# Noise of ligand scission: incident against absorbed photons

The attempt in lines (W1) to (W4) below is **wrong**. It puts the number of photons that enter a voxel into a variance formula whose yield is defined per absorbed photon.

## Beside the problem

**The voxel.** A cube of edge $L$ = 5 nm lies in an antimony carboxylate film, with its upper face normal to a beam of wavelength $\lambda$ = 6.7 nm. The dose $D$ = 50 mJ/cm² is the energy per unit area that crosses this face. We seek the scatter of $M$, the total number of carboxylate ligands that the exposure detaches from antimony in the cube.

**The measure of noise.** Angle brackets denote averages over identically prepared and identically exposed cubes. The relative variance is

$$R=\frac{\operatorname{var}(M)}{\langle M\rangle^2},$$

and $\sqrt R$ is the relative standard deviation. The target of the exercise is that $\sqrt R$ shall not exceed $r$ = 25 %.

**The word "yield".** The yield $m$ is the number of ligands lost in consequence of one absorbed photon, including the losses caused by any electrons that the photon releases. It is a random non-negative integer with mean $\mu>0$ and finite variance $s^2$.

**The film is a model.** Four parameters are assumed: an absorption coefficient $\alpha$ = 0.002 nm⁻¹ for the intensity, a mean yield $\mu$ = 8, a yield variance $s^2$ = 16, and a ligand density $\rho$ = 4 nm⁻³. Every number that rests on them belongs to this model film. The density serves as a check on the mean loss and does not enter the statistics.

**The premises.**

1. The number $K$ of photons that enter the cube is Poisson distributed, with mean $N_0$.
2. Each photon travels straight down and, independently of the others, is absorbed with probability $\alpha\,dz$ in a path element $dz$.
3. The yields of the absorbed photons are independent of one another and of the photon numbers, and they share one distribution, which earlier losses do not alter. A photon that passes through causes no loss.
4. The losses counted in the cube are those caused by photons absorbed in it. Nothing carries chemical change across its faces.

**The formula to be applied.** For a Poisson number of events with mean $N$, each contributing an independent yield,

$$\langle M\rangle=N\mu,\qquad R=\frac{1}{N}\left(1+\frac{s^2}{\mu^2}\right).\tag{1}$$

Equation (1) is derived in the comments on the mended derivation. In the model the bracket equals 1.25.

## Beside the wrong attempt

**First line: count the photons.** With Planck's constant $h$ and the speed of light $c$, the photon energy and the mean number of photons that cross the upper face are

$$E=\frac{hc}{\lambda},\qquad N_0=\frac{DL^2}{E}.\tag{W1}$$

This gives $E$ = 185 eV and $N_0$ = 422.

**Second line: identify the count (wrong).** The attempt takes these to be "the photons in the voxel" and sets

$$N=N_0.\tag{W2}$$

**Third line: the mean loss (wrong).** A subscript w marks each quantity that inherits (W2). From (1),

$$\langle M\rangle_{\mathrm w}=N_0\mu,\tag{W3}$$

which is 3373 ligands.

**Fourth line: the noise (wrong).** Again from (1),

$$R_{\mathrm w}=\frac{1}{N_0}\left(1+\frac{s^2}{\mu^2}\right).\tag{W4}$$

The attempt finds $R_{\mathrm w}$ = 0.00296, a relative standard deviation of 5.45 %. It concludes, wrongly, that the exposure meets the target.

## Beside the symptom

**The absorption coefficient is missing.** Neither (W3) nor (W4) contains $\alpha$. Let $\alpha$ go to zero: by premise 2 no photon is absorbed, and by premise 3 no ligand is lost. Line (W3) still reports 3373 losses in this transparent film, and line (W4) still reports the same noise. This limit gives the error away before any number is checked.

**More ligands leave than were there.** The cube holds $\rho L^3$ = 500 ligands. The mean loss in (W3) is 6.75 times this stock, so it cannot describe the cube.

**The halves do not add up to the whole.** By premise 2 the probability $S(z)$ that a photon reaches depth $z$ below the upper face obeys $dS/dz=-\alpha S$ with $S(0)=1$, so $S=e^{-\alpha z}$. Cut the cube into an upper and a lower slab, each of thickness $L/2$. On average $N_0$ photons enter the upper slab and $N_0e^{-\alpha L/2}$ enter the lower one. The rule (W2), applied to each slab, gives a total loss of $N_0\mu\,(1+e^{-\alpha L/2})$, which is 2.00 times the value (W3). An imaginary cut cannot change the number of lost ligands. The rule has charged the same photon with a full yield in each slab that it enters.

**The variance fails a test of its own.** The preceding two checks concern the mean, and a rescaled yield would change the mean while leaving (W4) as it is. A direct test of $R$ comes from the cubes that lose nothing. The probability that a photon entering the cube is absorbed in it is

$$A=\int_0^L\alpha e^{-\alpha z}\,dz=1-e^{-\alpha L}.\tag{2}$$

Here $\alpha L$ = 0.0100 and $A$ = 0.00995. All of $K$ photons pass through with probability $(1-A)^K$, and the average over premise 1 is

$$\sum_{K=0}^{\infty}e^{-N_0}\frac{N_0^K}{K!}(1-A)^K=e^{-AN_0}.$$

A cube that absorbs nothing loses nothing, so the probability $p_0$ of $M=0$ is at least $e^{-AN_0}$, or 1.51 %.

**From empty cubes to a bound.** Let $J$ equal 1 when $M>0$ and 0 otherwise. Then $M=MJ$ and $\langle J^2\rangle=1-p_0$. The Cauchy–Schwarz inequality gives $\langle M\rangle^2\le\langle M^2\rangle(1-p_0)$. Since $\langle M^2\rangle/\langle M\rangle^2=1+R$, and since $p_0/(1-p_0)$ increases with $p_0$,

$$R\ge\frac{p_0}{1-p_0}\ge\frac{1}{e^{AN_0}-1}.\tag{3}$$

The right-hand side is 0.0153, whatever the yield distribution. The value $R_{\mathrm w}$ = 0.00296 lies below it. No choice of yield statistics is therefore compatible with the answer of the attempt under the four premises.

## Beside the faulty line

**The fault is in (W2).** Line (W1) correctly counts the photons that enter, and lines (W3) and (W4) follow from (W2) without a further error. But $\mu$ and $s^2$ describe what one *absorbed* photon does, so the $N$ that accompanies them in (1) must count absorptions. Line (W2) is to be replaced by

$$N=AN_0=\frac{DL^2}{E}\left(1-e^{-\alpha L}\right).\tag{4}$$

In the model $N$ = 4.20. Of the entering photons, 99.0 % leave through the lower face and, by premise 3, contribute nothing to $M$.

## Beside the mended derivation

**Why the absorbed number is still Poisson.** Equation (4) gives a mean, whereas (1) needs a distribution. For given $K$, premise 2 makes the number $n$ of absorbed photons binomial with success probability $A$. Averaging over $K$ and putting $j=K-n$ gives

$$\begin{aligned}P(n)&=\sum_{K=n}^{\infty}e^{-N_0}\frac{N_0^K}{K!}\,\frac{K!}{n!\,(K-n)!}A^n(1-A)^{K-n}\\&=e^{-N_0}\frac{(AN_0)^n}{n!}\sum_{j=0}^{\infty}\frac{[(1-A)N_0]^j}{j!}=e^{-N}\frac{N^n}{n!}.\end{aligned}\tag{5}$$

The absorbed number is thus Poisson with $\langle n\rangle=\operatorname{var}(n)=N$. Its relative variance is $1/N$, which exceeds the relative variance $1/N_0$ of the entering number.

**Hold the number of absorptions fixed first.** By premise 4 the total loss is $M=m_1+\dots+m_n$, with $M=0$ for $n=0$. The square of this sum has $n$ diagonal terms, each with mean $s^2+\mu^2$. It has $n(n-1)$ cross terms, each with mean $\mu^2$ because different yields are independent. Premise 3 also makes these means the same for every $n$. The averages at fixed $n$ are therefore

$$\langle M\rangle_n=n\mu,\qquad\langle M^2\rangle_n=n(s^2+\mu^2)+n(n-1)\mu^2=ns^2+n^2\mu^2.\tag{6}$$

**Then let that number fluctuate.** Averaging (6) over $n$ gives $\langle M\rangle=\mu\langle n\rangle$ and $\langle M^2\rangle=s^2\langle n\rangle+\mu^2\langle n^2\rangle$. Subtracting the squared mean leaves

$$\operatorname{var}(M)=s^2\langle n\rangle+\mu^2\operatorname{var}(n).\tag{7}$$

The first term is the scatter of the yields, accumulated over the absorptions. The second is the scatter of the photon number, amplified by the square of the mean yield. Equation (7) holds for any distribution of $n$ with finite variance, since (5) has not yet been used.

**The result.** Inserting $\langle n\rangle=\operatorname{var}(n)=N$ from (5) gives $\langle M\rangle=N\mu$ and $\operatorname{var}(M)=N(\mu^2+s^2)$. Their combination is (1), now with the meaning of $N$ settled:

$$\boxed{R=\frac{1}{N}\left(1+\frac{s^2}{\mu^2}\right),\qquad N=\frac{DL^2\lambda}{hc}\left(1-e^{-\alpha L}\right).}\tag{8}$$

It holds under premises 1 to 4. For the model cube the mean loss is 33.6 ligands, the relative variance is 0.298, and the relative standard deviation is 54.6 %. The exposure misses the target.

**The symptoms are gone.** As $\alpha\to0$, the mean loss $AN_0\mu$ goes to zero. At the assumed $\alpha$ it is 6.71 % of the ligand stock. The absorptions in the two slabs add up to those in the cube, because

$$N_0\left(1-e^{-\alpha L/2}\right)+N_0e^{-\alpha L/2}\left(1-e^{-\alpha L/2}\right)=N_0\left(1-e^{-\alpha L}\right).$$

Finally, (8) gives $R\ge1/N$, and $e^N-1>N$ for $N>0$, so the bound (3) is satisfied at every dose.

## Beside the result

**The floor.** A variance cannot be negative, so (8) implies

$$R-\frac1N=\frac{s^2}{N\mu^2}\ge0.\tag{9}$$

Equality holds if and only if every absorbed photon removes the same number of ligands. A change of the yield distribution at fixed $N$ can shrink the right-hand side but cannot make it negative. Raising the scission yield alone therefore never brings $R$ below $1/N$. In the model the floor on $\sqrt R$ is $1/\sqrt N$ = 48.8 %, which is itself above the target.

**Why many losses do not act as many independent events.** If $M$ were Poisson distributed, its relative variance would be $1/\langle M\rangle$ and would fall without limit as the yield rose. The moments that led to (8) give instead

$$\frac{\operatorname{var}(M)}{\langle M\rangle}=\mu+\frac{s^2}{\mu},$$

which is 10 in the model, against 1 for a Poisson variable. The losses arrive in groups, one group per absorption. Multiplying every group by a common factor multiplies the mean and the standard deviation of $M$ by that factor and leaves their ratio unchanged.

**A high yield need not reach the floor.** The limit of large $\mu$ depends on how $s^2$ grows with it. A fixed yield has $s^2=0$ and $R=1/N$. A Poisson yield has $s^2=\mu$ and $R=(1+1/\mu)/N$, which tends to $1/N$. A geometric yield, with probabilities $\mu^m/(1+\mu)^{m+1}$ for $m=0,1,2,\dots$, has $s^2=\mu(1+\mu)$ and $R=(2+1/\mu)/N$, which tends to $2/N$. The table gives $\sqrt R$ for these three laws at four assumed mean yields, all at $N$ = 4.20.

| Mean yield $\mu$ | Fixed yield (%) | Poisson yield (%) | Geometric yield (%) |
|---|---|---|---|
| 1 | 48.8 | 69.0 | 84.6 |
| 2 | 48.8 | 59.8 | 77.2 |
| 8 | 48.8 | 51.8 | 71.2 |
| 32 | 48.8 | 49.6 | 69.6 |

**Incident photons may be counted if the yield is redefined with them.** Let $m'$ be the loss per *entering* photon. It equals $m$ with probability $A$ and is zero otherwise, so $\langle m'\rangle=A\mu$ and $\langle m'^2\rangle=A(\mu^2+s^2)$. The entering number is Poisson and the $m'$ are independent, so (1) applies to this pair as well:

$$R=\frac{1}{N_0}\,\frac{\langle m'^2\rangle}{\langle m'\rangle^2}=\frac{1}{AN_0}\left(1+\frac{s^2}{\mu^2}\right).\tag{10}$$

This is (8) again. The relative variance of $m'$ is 125, against 0.250 for $m$, because $m'$ records a zero for every transmitted photon. The attempt took the photon number from one description and the yield statistics from the other.

**Which fluctuation the attempt dropped.** The number $n$ is itself a sum of $K$ independent terms, each 1 or 0, with mean $A$ and variance $A(1-A)$. Equation (7), applied to this sum, gives $\operatorname{var}(n)=A(1-A)N_0+A^2\operatorname{var}(K)$. With $\operatorname{var}(K)=N_0$, the relative variance of $M$ splits into three parts:

$$R=\underbrace{\frac{1}{N_0}}_{\text{arrival}}+\underbrace{\frac{1-A}{N}}_{\text{absorption}}+\underbrace{\frac{s^2}{N\mu^2}}_{\text{yield}}.\tag{11}$$

In the model their shares are 0.796 %, 79.2 % and 20 %. Line (W4) keeps the arrival term, multiplies the yield term by $A$, and omits the absorption term. The omitted term, which is the largest of the three here, expresses the chance that decides which of the entering photons are absorbed.

## Beside the size of the error

**One factor governs it.** Dividing (8) by (W4) cancels the dose, the photon energy and the yield bracket:

$$\frac{R}{R_{\mathrm w}}=\frac1A=\frac{1}{1-e^{-\alpha L}}.\tag{12}$$

Since $A<1$ for finite $\alpha L$, the attempt understates the relative noise at every dose and for every yield distribution. The inequalities $e^{-x}>1-x$ and $e^x>1+x$ for $x>0$ give $x/(1+x)<1-e^{-x}<x$. With $x=\alpha L$, the factor (12) therefore lies between $1/(\alpha L)$ and $1+1/(\alpha L)$. In the model the relative variance is too small by a factor of 100.5, and the relative standard deviation by a factor of 10.0.

| Quantity | Wrong attempt | Mended | Mended / wrong |
|---|---|---|---|
| Photon number used in (1) | 422 | 4.20 | $A$ |
| Mean ligand loss | 3373 | 33.6 | $A$ |
| Standard deviation of the loss | 184 | 18.3 | $\sqrt A$ |
| Relative variance | 0.00296 | 0.298 | $1/A$ |
| Relative standard deviation (%) | 5.45 | 54.6 | $1/\sqrt A$ |
| Floor on the relative standard deviation (%) | 4.87 | 48.8 | $1/\sqrt A$ |

**The absolute and relative errors have opposite directions.** The attempt overstates the standard deviation of $M$ by $1/\sqrt A$, but it overstates the mean by the larger factor $1/A$. Their ratio consequently comes out too small.

**The error changes with the size of the voxel.** Halve the edge of the cube at the same dose on its upper face. Line (W4) depends on the face area and predicts that the relative variance grows by a factor of 4. Equation (8) also accounts for the shorter absorbing path and gives

$$4\,\frac{1-e^{-\alpha L}}{1-e^{-\alpha L/2}}=4\left(1+e^{-\alpha L/2}\right),$$

which is 7.98 in the model. This factor tends to 8, the ratio of the volumes, as $\alpha L\to0$. A constant correction fitted to (W4) at one voxel size would thus fail at another.

**The error in the required dose.** Setting $R=r^2$ in (8) requires $N=(1+s^2/\mu^2)/r^2$, or 20 absorbed photons on average, and hence the dose

$$D_r=\frac{E}{AL^2r^2}\left(1+\frac{s^2}{\mu^2}\right).\tag{13}$$

The model needs 238 mJ/cm², at which the mean loss is 32 % of the ligand stock. The attempt, which has 1 in place of $A$, asks for 2.37 mJ/cm². Even a yield without any scatter would need 191 mJ/cm², which is more than the dose supplied.

**The remedy that the attempt hides.** At fixed dose, wavelength and voxel size, the floor $1/N$ is lowered by raising $\alpha$, a parameter absent from (W4). By (12), $R=R_{\mathrm w}/A$, so the target is reached when $A=R_{\mathrm w}/r^2$. This has a solution for $R_{\mathrm w}<r^2$, namely

$$\alpha_r=-\frac1L\ln\left(1-\frac{R_{\mathrm w}}{r^2}\right).\tag{14}$$

With the assumed yield statistics unchanged, the model film meets the target at 50 mJ/cm² if its absorption coefficient is raised to 0.00972 nm⁻¹, which is 4.86 times the assumed value. The wrong answer of 5.45 % is the formal limit of $\sqrt R$ in (8) as $\alpha\to\infty$ with all other parameters fixed.

The plot below shows $\sqrt R$ from (8), its floor $1/\sqrt N$ and the wrong value from (W4) against $\alpha$, at fixed $D$ = 50 mJ/cm², $L$ = 5 nm, $\lambda$ = 6.7 nm, $\mu$ = 8 and $s^2$ = 16. For $\alpha L\ll1$ the mended curve falls as $\alpha^{-1/2}$, passing 54.6 % at the assumed $\alpha$ and crossing the target of 25 % at $\alpha_r$. It levels off at the constant value of the attempt only when the cube absorbs nearly every photon that enters it.

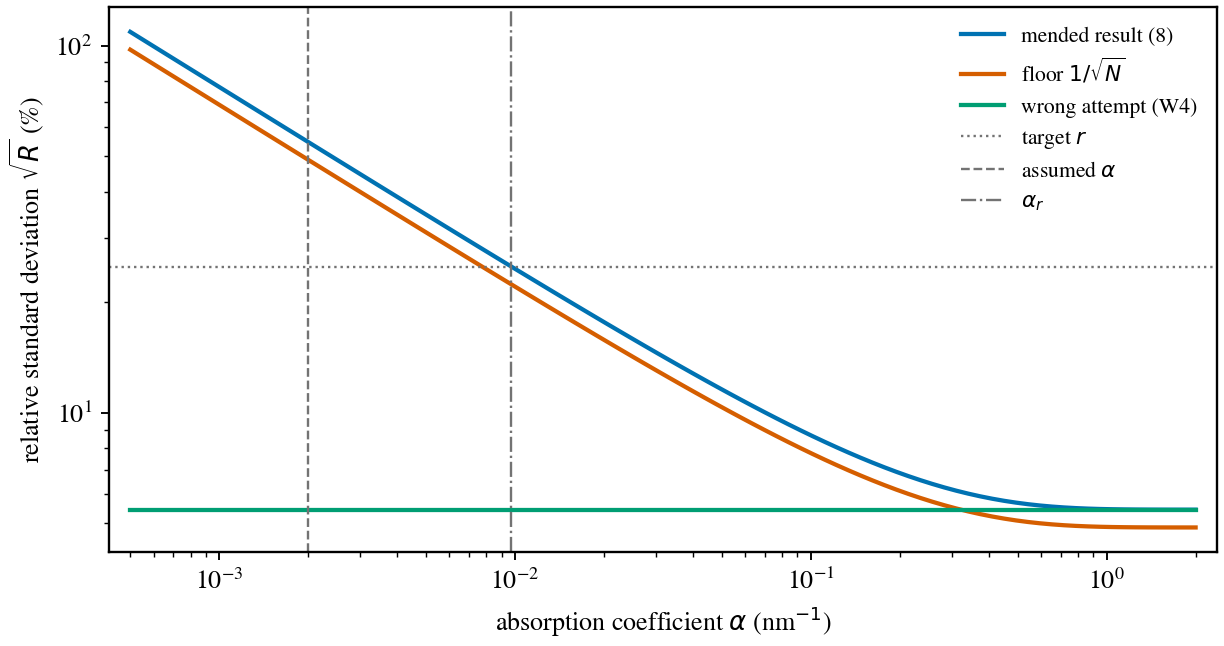

